\section*{Premises and conventions}

I derive the distribution in energy and direction of the atoms sputtered from an elemental target. The derivation has three stages: the spectrum of the moving atoms in a collision cascade, the current that this spectrum sends to the surface, and the passage of that current over the surface barrier.

I write $\varepsilon$ for the kinetic energy of an atom inside the target and $E$ for its kinetic energy outside. The polar angles $\theta_i$ (inside) and $\theta$ (outside) are measured from the outward normal, and $d\Omega_i$ and $d\Omega$ are the corresponding elements of solid angle. By the sputtered flux I mean $d^2Y/dE\,d\Omega$, the mean number of atoms emitted per incident ion, per unit energy and per unit solid angle. My premises are the following.

\begin{enumerate}
\item The cascade is linear. The target is a random medium of identical atoms with number density $N$. The motion is classical and nonrelativistic, and consists of independent elastic collisions between a moving atom and an atom at rest. There is no electronic energy loss and no binding energy in the bulk, so a collision turns one moving atom of energy $\varepsilon$ into two, with energies $\varepsilon-T$ and $T$.

\item The cross section for an energy transfer between $T$ and $T+dT$ is the power law
\begin{equation}
d\sigma=C\,\varepsilon^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le\varepsilon,\qquad 0\le m<1,
\label{eq:sigma}
\end{equation}
where the constant $C$ has the dimension of area times energy to the power $2m$. The total cross section diverges at small $T$, but the condition $m<1$ keeps the mean energy loss per unit path, $N\int T\,d\sigma=NC\varepsilon^{1-2m}/(1-m)$, finite.

\item The energies of interest lie far below the cutoff. An ion of mass $M_1$ and energy $E_0$ sets target atoms of mass $M_2$ in motion, and I call these the primary recoils. Conservation of energy and momentum limits their energy $\varepsilon_1$ to
\begin{equation}
T_{\max}=\frac{4M_1M_2}{(M_1+M_2)^2}\,E_0 .
\label{eq:tmax}
\end{equation}
I take $\varepsilon\ll\varepsilon_1\le T_{\max}$ for the primary recoils that carry the deposited energy, and I keep the leading term in this limit.

\item At these energies the atoms that reach the surface from inside have an isotropic distribution of directions and the energy spectrum of a cascade in an infinite medium. Their path length is distributed in depth in proportion to the deposited energy. I denote by $F_D$ the energy deposited per ion and per unit depth at the surface.

\item The barrier is planar. The potential energy depends on the normal coordinate alone and rises by $U>0$ from inside to outside. Atoms cross this step without collisions, and those that it turns back are not counted. The cutoff of the outside energy is therefore $E_c=T_{\max}-U$.
\end{enumerate}

\section*{A balance equation for the cascade}

I begin with one primary recoil of energy $\varepsilon_1$ in an infinite medium. Let $\Phi(\varepsilon)\,d\varepsilon$ be the mean total path length covered by all atoms of its cascade, the primary included, while their energies lie in $d\varepsilon$. The mean number of collisions that start in $d\varepsilon$ and transfer an energy in $dT$ is then $N\Phi(\varepsilon)\,d\varepsilon\,d\sigma$.

Neither partner leaves a collision with more energy than the moving atom brought in. Hence $\Phi$ vanishes above $\varepsilon_1$, and its value at a given energy is unaffected by what happens to slower atoms. I may therefore follow the cascade with the cross section \eqref{eq:sigma} until its largest energy has fallen to zero, without changing $\Phi$ in the range $\varepsilon>U$ from which atoms can escape.

For any $p>0$ I consider the sum of $\varepsilon_j^{1+p}$ over all moving atoms $j$. Initially it equals $\varepsilon_1^{1+p}$. The energies add up to $\varepsilon_1$ at every stage, so the sum is at most $\varepsilon_1$ times the $p$th power of the largest energy, and it tends to zero as the cascade runs down. The decrements caused by the individual collisions must thus add up to the initial value:
\begin{equation}
N\int_0^{\varepsilon_1}d\varepsilon\,\Phi(\varepsilon)\int d\sigma\,
\left[\varepsilon^{1+p}-(\varepsilon-T)^{1+p}-T^{1+p}\right]=\varepsilon_1^{1+p}.
\label{eq:balance}
\end{equation}
With $T=t\varepsilon$ the cross section becomes $d\sigma=C\varepsilon^{-2m}t^{-1-m}dt$. The inner integral is then $C\varepsilon^{1+p-2m}k(p)$, where
\begin{equation}
k(p)=\int_0^1 t^{-1-m}\left[1-(1-t)^{1+p}-t^{1+p}\right]dt .
\label{eq:k}
\end{equation}
The bracket is positive for $0<t<1$ and of order $t$ at small $t$. So $k(p)$ is positive and finite for $m<1$, despite the divergent total cross section. Equation \eqref{eq:balance} now reads
\begin{equation}
NC\int_0^{\varepsilon_1}\varepsilon^{1+p-2m}\,\Phi(\varepsilon)\,d\varepsilon=\frac{\varepsilon_1^{1+p}}{k(p)} .
\label{eq:moments}
\end{equation}
I introduce a logarithmic energy variable and a dimensionless spectrum,
\begin{equation}
u=\ln\frac{\varepsilon_1}{\varepsilon},\qquad
h(u)=\frac{NC\,\varepsilon^{2-2m}\,\Phi(\varepsilon)}{\varepsilon_1}.
\label{eq:h}
\end{equation}
Since $|d\varepsilon|=\varepsilon\,du$ and $\varepsilon^p=\varepsilon_1^p e^{-pu}$, the factor $\varepsilon_1^{1+p}$ cancels from \eqref{eq:moments}, and I am left with a Laplace transform:
\begin{equation}
\int_0^\infty e^{-pu}\,h(u)\,du=\frac{1}{k(p)} .
\label{eq:laplace}
\end{equation}

\section*{The spectrum far below the primary energy}

Premise 3 calls for $h$ at large $u$. To find it I write the bracket in \eqref{eq:k} as $t(1-t^p)+(1-t)[1-(1-t)^p]$. I substitute $t=e^{-\xi}$ in the first term and $1-t=e^{-\xi}$ in the second, which gives
\begin{equation}
k(p)=\int_0^\infty\left(1-e^{-p\xi}\right)\rho(\xi)\,d\xi,\qquad
\rho(\xi)=e^{-(1-m)\xi}+\frac{e^{-2\xi}}{(1-e^{-\xi})^{1+m}} .
\label{eq:rho}
\end{equation}
Because $\rho$ is positive, I can use it to define a random process $u(\tau)$ in an auxiliary time $\tau$. The process starts at zero and grows by independent jumps, those of size between $\xi$ and $\xi+d\xi$ occurring at the rate $\rho(\xi)\,d\xi$. Campbell's theorem for sums over Poisson events gives the mean value $\langle e^{-pu(\tau)}\rangle=e^{-\tau k(p)}$. Integrating over all $\tau$, I find that the mean time the process spends per unit interval of $u$ has the Laplace transform $1/k(p)$. By \eqref{eq:laplace} and the uniqueness of Laplace transforms, this mean time is $h(u)$.

The renewal theorem applies to such a process if its jumps are not confined to a lattice and its mean advance per unit time,
\begin{equation}
\mu=\int_0^\infty\xi\,\rho(\xi)\,d\xi=k'(0),
\label{eq:mudef}
\end{equation}
is finite. It states that the mean time spent between $u$ and $u+\Delta$ tends to $\Delta/\mu$ as $u\to\infty$. Both conditions hold here: $\rho$ is a continuous density, and $\xi\rho$ behaves as $\xi^{-m}$ at small $\xi$ and decays exponentially at large $\xi$. Therefore
\begin{equation}
h(u)\to\frac{1}{\mu}\qquad(u\to\infty).
\label{eq:plateau}
\end{equation}
The limit holds for averages over bins of any fixed width in $u$, that is, of any fixed relative width in energy, and I read the spectra below in this sense.

To evaluate $\mu$ I differentiate \eqref{eq:k} at $p=0$, expand $-\ln(1-t)=\sum_{n\ge1}t^n/n$, and integrate the positive terms one by one:
\begin{equation}
\begin{aligned}
\mu&=-\int_0^1t^{-1-m}\left[t\ln t+(1-t)\ln(1-t)\right]dt\\
&=\frac{1}{(1-m)^2}+\sum_{n=1}^\infty\frac{1}{n(n-m)}-\sum_{n=1}^\infty\frac{1}{n(n+1-m)} .
\end{aligned}
\label{eq:muint}
\end{equation}
I call the first sum $Z_m$. The series for the digamma function $\psi$ gives
\begin{equation}
Z_m=\sum_{n=1}^\infty\frac{1}{n(n-m)}=\frac{\psi(1)-\psi(1-m)}{m},\qquad Z_0=\frac{\pi^2}{6},
\label{eq:Z}
\end{equation}
where the value at $m=0$ is the sum of $1/n^2$. Partial fractions and a shift of the index turn the second sum into
\begin{equation}
\frac{1}{1-m}\sum_{n=1}^\infty\left[\frac1n-\frac{1}{n+1-m}\right]
=\frac{1}{1-m}\left[\frac{1}{1-m}-mZ_m\right].
\end{equation}
The terms $1/(1-m)^2$ cancel in \eqref{eq:muint}, and the remainder is $\mu=Z_m+mZ_m/(1-m)=Z_m/(1-m)$. With \eqref{eq:h} and \eqref{eq:plateau} I obtain the cascade spectrum
\begin{equation}
\Phi(\varepsilon)=\frac{(1-m)\,\varepsilon_1}{Z_m\,NC}\;\frac{1}{\varepsilon^{2-2m}},\qquad\varepsilon\ll\varepsilon_1 .
\label{eq:phi}
\end{equation}

I check the exponent and the coefficient against energy conservation. Suppose that $\Phi=A\varepsilon^{2m-2}$, and choose a level $\varepsilon_*$. An atom that leaves a collision with the fraction $t$ of the incoming energy carries that energy across the level if $\varepsilon_*<\varepsilon<\varepsilon_*/t$, and likewise for its partner with the fraction $1-t$. The total energy carried across is
\begin{equation}
NCA\int_0^1\frac{dt}{t^{1+m}}\left[t\int_{\varepsilon_*}^{\varepsilon_*/t}\frac{d\varepsilon}{\varepsilon}
+(1-t)\int_{\varepsilon_*}^{\varepsilon_*/(1-t)}\frac{d\varepsilon}{\varepsilon}\right]=NCA\,\mu ,
\end{equation}
by the first line of \eqref{eq:muint}. This is independent of the level, and with the coefficient in \eqref{eq:phi} it equals $\varepsilon_1$. The whole primary energy passes through each level, as premise 1 requires.

\section*{The current arriving at the surface}

The spectrum \eqref{eq:phi} is proportional to $\varepsilon_1$, and its shape does not depend on $\varepsilon_1$. The cascades of different primary recoils add by premise 1, so their combined spectrum follows on replacing $\varepsilon_1$ by the total deposited energy. By premise 4, a layer of thickness $dz$ at the surface contains the path length that belongs to the energy $F_D\,dz$, and the fraction $d\Omega_i/4\pi$ of it is directed into $d\Omega_i$.

An atom that crosses the layer at the angle $\theta_i$ contributes a path $dz/\cos\theta_i$. I divide the path length by this amount to count the crossings. The number of atoms per ion that arrive at the barrier is
\begin{equation}
d^2J=\frac{K}{4\pi}\,\frac{\cos\theta_i}{\varepsilon^{2-2m}}\,d\varepsilon\,d\Omega_i,\qquad
K=\frac{(1-m)\,F_D}{Z_m\,NC}.
\label{eq:current}
\end{equation}
This current decreases monotonically with $\varepsilon$, since $m<1$.

\section*{Refraction at the barrier}

The force in premise 5 acts along the normal. It conserves the momentum parallel to the surface, and hence the azimuth, and it takes the energy $U$ from the normal motion:
\begin{equation}
E\sin^2\theta=\varepsilon\sin^2\theta_i,\qquad
E\cos^2\theta=\varepsilon\cos^2\theta_i-U .
\label{eq:refraction}
\end{equation}
The sum of these equations is $E=\varepsilon-U$. An atom escapes if $\varepsilon\cos^2\theta_i>U$, and the escaping states map one to one onto the outside states with $E>0$ and $0\le\theta<\pi/2$.

The relation between $E$ and $\varepsilon$ contains no angle. The Jacobian of the map is therefore the product of $d\varepsilon/dE=1$ and the angular derivative taken at fixed energy. Differentiating the first equation of \eqref{eq:refraction} at fixed energy gives $E\sin\theta\cos\theta\,d\theta=\varepsilon\sin\theta_i\cos\theta_i\,d\theta_i$. I multiply by the common element of azimuth and find
\begin{equation}
\cos\theta_i\,d\varepsilon\,d\Omega_i=\frac{E}{E+U}\,\cos\theta\,dE\,d\Omega .
\label{eq:jacobian}
\end{equation}
Each escaping atom is counted once on either side of the barrier, so $d^2Y=d^2J$ for corresponding elements. Inserting \eqref{eq:jacobian} and $\varepsilon=E+U$ into \eqref{eq:current} gives the generalised Thompson spectrum,
\begin{equation}
\boxed{\;\frac{d^2Y}{dE\,d\Omega}=\frac{(1-m)\,F_D}{4\pi Z_m\,NC}\;\frac{E\cos\theta}{(E+U)^{3-2m}}\;}
\label{eq:thompson}
\end{equation}
under premises 1 to 5, which include $0\le m<1$ and $E+U\ll\varepsilon_1$ for the primary recoils that carry the deposited energy. Of the exponent $3-2m$, the part $2-2m$ comes from the cascade and the remaining unit from refraction. For $m=0$ the energy dependence is $E/(E+U)^3$.

The integral of $\cos\theta$ over the outer hemisphere is $\pi$, so the energy spectrum of all emitted atoms is
\begin{equation}
\frac{dY}{dE}=\frac{K}{4}\,\frac{E}{(E+U)^{3-2m}} .
\label{eq:dYdE}
\end{equation}
I can also reach this without the Jacobian. The integral of $\cos\theta_i$ over the escape cone $\cos^2\theta_i>U/\varepsilon$ is $\pi(1-U/\varepsilon)$. Equation \eqref{eq:current} then gives $(K/4)\,\varepsilon^{2m-2}(1-U/\varepsilon)$, which equals \eqref{eq:dYdE} at $\varepsilon=E+U$.

\section*{The peak and the width}

Equation \eqref{eq:thompson} is a function of energy times $\cos\theta$. The angular distribution is thus a cosine law at each energy, and the peak lies at the same energy in every direction. The derivative of the energy factor is
\begin{equation}
\frac{d}{dE}\,\frac{E}{(E+U)^{3-2m}}
=\frac{(E+U)-(3-2m)E}{(E+U)^{4-2m}}
=\frac{U-2(1-m)E}{(E+U)^{4-2m}} .
\label{eq:derivative}
\end{equation}
For $m<1$ the numerator decreases linearly from $U$ and changes sign once. The spectrum therefore has a single maximum, at
\begin{equation}
\boxed{\;E_p=\frac{U}{2(1-m)}\;}
\label{eq:peak}
\end{equation}
which is $U/2$ for $m=0$. This result lies within the range of premise 3 when $E_p+U\ll\varepsilon_1$ for the primary recoils that carry the deposited energy. The energy, mass and direction of the ion enter \eqref{eq:thompson} through the factor $F_D$, so within that range they change the height of the peak and leave its position fixed.

The spectrum rises linearly for $E\ll U$ and falls as $E^{-2(1-m)}$ for $U\ll E\ll\varepsilon_1$. The peak position fixes the combination $U/(1-m)$, while the slope of the tail on logarithmic axes fixes $m$. The two together determine $U$.

For the width I set $x=E/U$ and $x_p=E_p/U$. The half-maximum points are the two roots of
\begin{equation}
\frac{x}{(1+x)^{3-2m}}=\frac12\,\frac{x_p}{(1+x_p)^{3-2m}} .
\label{eq:half}
\end{equation}
For $m=0$ the right side is $2/27$, and the equation becomes $(x-2)(2x^2+10x-1)=0$. Its positive roots are $(3\sqrt3-5)/2$ and $2$, so the full width at half maximum is $(9-3\sqrt3)\,U/2$.

Equation \eqref{eq:peak} refers to the flux. In front of a plane under steady, uniform bombardment, with the emitted atoms in free flight, the number density follows from the flux on division by the normal velocity $v\cos\theta$, where $v=\sqrt{2E/M_2}$. The density per unit energy is then proportional to $E^{1/2}/(E+U)^{3-2m}$. Its derivative vanishes where $E+U=2(3-2m)E$, so its maximum lies at
\begin{equation}
E_n=\frac{U}{5-4m} .
\label{eq:density}
\end{equation}

\section*{The number of atoms in an energy window}

I count the atoms emitted with energies between zero and a bound $W$ that satisfies $W+U\ll\varepsilon_1$, taking $m<1/2$ in this section. With $w=W/U$ and $a=2-2m$, I split the integrand of \eqref{eq:dYdE} into two powers:
\begin{equation}
\int_0^w\frac{x\,dx}{(1+x)^{1+a}}
=\int_0^w\left[(1+x)^{-a}-(1+x)^{-1-a}\right]dx
=\frac{Q(w)}{a(a-1)},
\end{equation}
where
\begin{equation}
Q(w)=1-\frac{1+2(1-m)w}{(1+w)^{2-2m}} .
\label{eq:Q}
\end{equation}
Restoring the prefactor $KU^{2m-1}/4$, I find the partial yield
\begin{equation}
Y(W)=\frac{F_D}{8(1-2m)\,Z_m\,NC\,U^{1-2m}}\;Q(W/U).
\label{eq:yield}
\end{equation}
For $m<1/2$ the difference $1-Q$ tends to zero as $2(1-m)/w^{1-2m}$ at large $w$. The partial yield therefore saturates if $(W/U)^{1-2m}\gg1$ while $W\ll\varepsilon_1$, and for $m=0$ the saturation value is $3F_D/(4\pi^2NCU)$. Among the atoms in the window, the share with energies below $E$ is $Q(E/U)/Q(W/U)$, in which $F_D$, $N$ and $C$ cancel. The median energy of the window is the energy at which this share is one half.

\section*{Illustration: a titanium liner target under argon ions}

I take Ar$^+$ ions with $E_0=800$~eV and $M_1=39.948$~amu, incident on a Ti liner target with $M_2=47.867$~amu. I model the target by premises 1 to 5, with an assumed barrier $U=5$~eV and two assumed exponents, $m=0$ and $m=0.25$. The spectral quantities below are those of this model.

Equation \eqref{eq:tmax} gives $T_{\max}=793$~eV, so the cutoff is $E_c=788$~eV. I choose a window that ends at $W=50$~eV. At its upper edge the inside energy $W+U$ is 6.93\% of $T_{\max}$, so the whole window corresponds to inside energies below a tenth of the largest transfer. The table follows from \eqref{eq:peak}, \eqref{eq:half}, \eqref{eq:density} and \eqref{eq:Q}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $m=0$ & $m=0.25$\\
\hline
Peak of the flux, $E_p$ (eV) & 2.50 & 3.33\\
Speed of a Ti atom at $E_p$ (km/s) & 3.17 & 3.67\\
$(E_p+U)/T_{\max}$ (\%) & 0.945 & 1.05\\
Lower half-maximum point (eV) & 0.490 & 0.623\\
Upper half-maximum point (eV) & 10 & 15.1\\
Full width at half maximum (eV) & 9.51 & 14.5\\
Peak of the density, $E_n$ (eV) & 1 & 1.25\\
Share of the window's atoms below $E_p$ (\%) & 13.4 & 12.6\\
Median energy in the window (eV) & 9.00 & 12.9\\
\hline
\end{tabular}
\end{center}

For both exponents the peak and the two half-maximum points lie inside the window, and the median energy of the window is more than three times the peak energy. Raising the exponent from 0 to 0.25 at fixed barrier widens the spectrum and moves the peak of the model's Ti flux from 2.50~eV to 3.33~eV. If I read the second peak with the $m=0$ rule $U=2E_p$, I would infer a barrier of 6.67~eV in place of the assumed 5~eV, too large by the factor $1/(1-m)$.

The energy spectrum $dY/dE$ of \eqref{eq:dYdE}, divided by its peak value, is plotted for both exponents at $U=5$~eV, on a logarithmic energy axis that ends at $W=50$~eV. The larger exponent moves the peak up and makes the tail fall more slowly. The added width comes from the high-energy side, where the half-maximum point moves from 10 to 15.1~eV, while the lower one moves only from 0.490 to 0.623~eV.

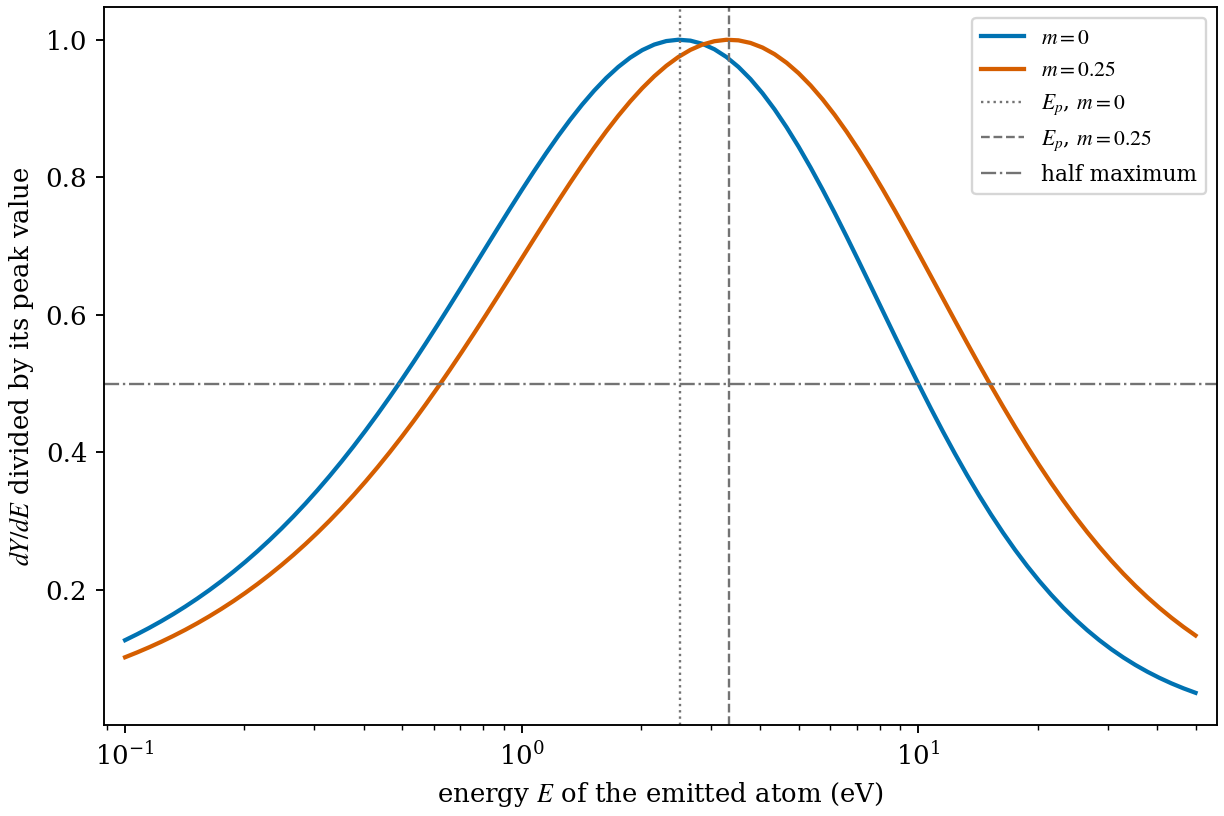

